# Why the best energy window has a width

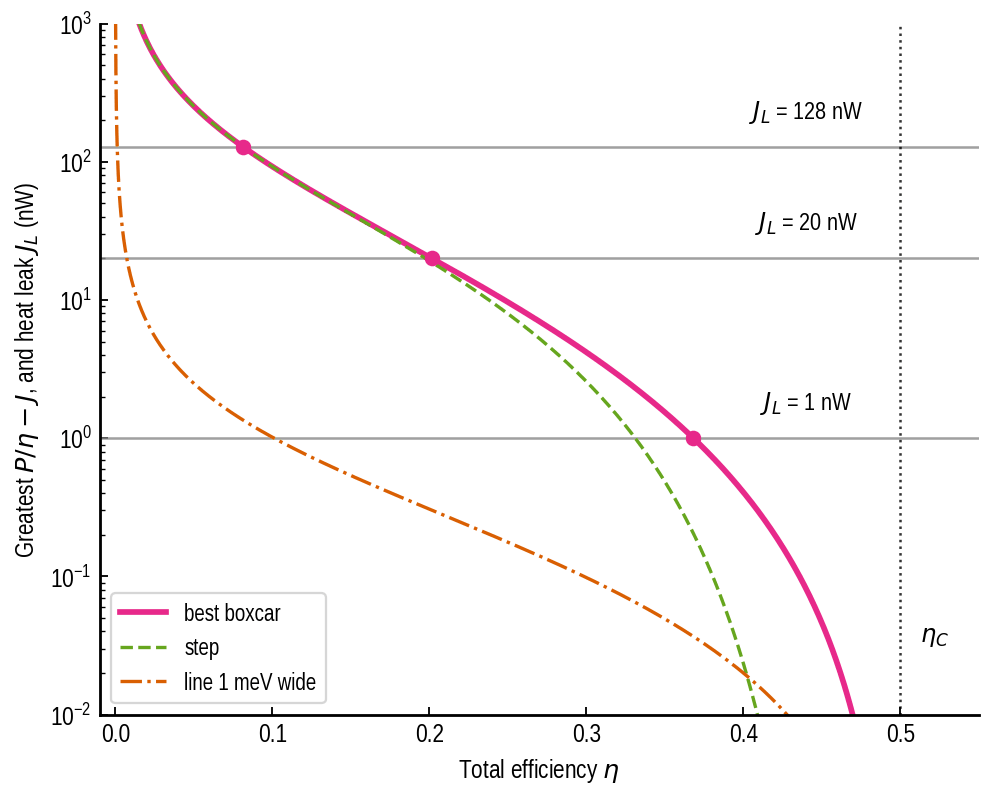

A hot piece of metal can drive an electric current into a cold one. Suppose the conductor between them lets electrons through only at certain energies. Which energies should it admit to turn heat into work most efficiently?

Let $E$ be an electron's energy, measured from the chemical potential (the reference level for adding electrons) of the hot side. An electron that crosses takes heat $E$ from the hot side. If the cold side's chemical potential is higher by $\Delta$, the electron delivers work $\Delta$. Its personal efficiency is therefore $\Delta/E$: the lower its energy, the better.

There is a floor, however. The figure is calculated for sides at 600 K and 300 K, for which no heat engine can exceed the Carnot efficiency $\eta_C = 0.5$, the dotted line. At $E = \Delta/\eta_C$ an electron would reach exactly this value, but there the flows in the two directions cancel. Below that energy the net flow runs backwards and uses up work. So the window must start at $\Delta/\eta_C$. Where should it end?

**The rule of the average.** In a real device, heat also leaks across by other routes, such as vibrations of the atoms. Call this leak $J_L$. If the electrons deliver power $P$ and carry heat at the rate $J$, the total efficiency is

$$\eta = \frac{P}{J + J_L}.$$

The leak adds heat but no work, so it pulls the total below the efficiency of the electrons alone. Now the rule for any average applies: adding something better than the average raises it. An electron is worth admitting as long as its personal efficiency $\Delta/E$ is greater than $\eta$. The best window therefore runs

$$\text{from } E = \frac{\Delta}{\eta_C} \quad \text{to} \quad E = \frac{\Delta}{\eta},$$

where $\eta$ is the best total efficiency itself. This fully open window with sharp edges is the "boxcar" of the figure. It is an ideal limit for electrons that cross independently and without losing energy, here through a single channel open to both spins.

**Reading the width.** Solving the efficiency formula for the leak gives $J_L = P/\eta - J$, the quantity on the vertical axis. To use the figure, choose a leak, follow its grey line to the magenta curve, and go straight down to find the best efficiency. The upper edge of the window divided by the lower edge is then $\eta_C/\eta$.

Try it at the middle dot. Divide 0.5 by the efficiency you read there, and you find that the window reaches up to about two and a half times its starting energy. At the top dot the same division gives about six. That leak, 128 nW, is what a single perfectly transmitting channel for atomic vibrations would carry between these temperatures.

Now follow the magenta curve down to the bottom of the figure. It leaves at about $\eta = 0.47$, and $0.5/0.47 \approx 1.06$: the window has shrunk to about 6% of its starting energy. It closes completely only when $\eta$ reaches the dotted line, which requires the leak to vanish. The window has a width because there is a leak to make up for.

**Two windows that ignore the rule.** The dashed curve belongs to a "step", which admits every electron above the starting energy. With a large leak it runs together with the magenta curve, since the electrons it wrongly admits lie at such high energies that there are few of them. With a small leak the average is high, many of the admitted electrons fall below it, and the curves part.

The dash-dotted curve belongs to a window only 1 meV wide. It turns away electrons that would have helped. On the 1 nW line it reaches an efficiency of only about 0.10; compare the magenta dot on the same line. Yet this narrow window does overtake the step if the leak is small enough. Find the crossing near the bottom of the figure, and read from the vertical axis how little heat may leak before being so selective beats admitting everyone.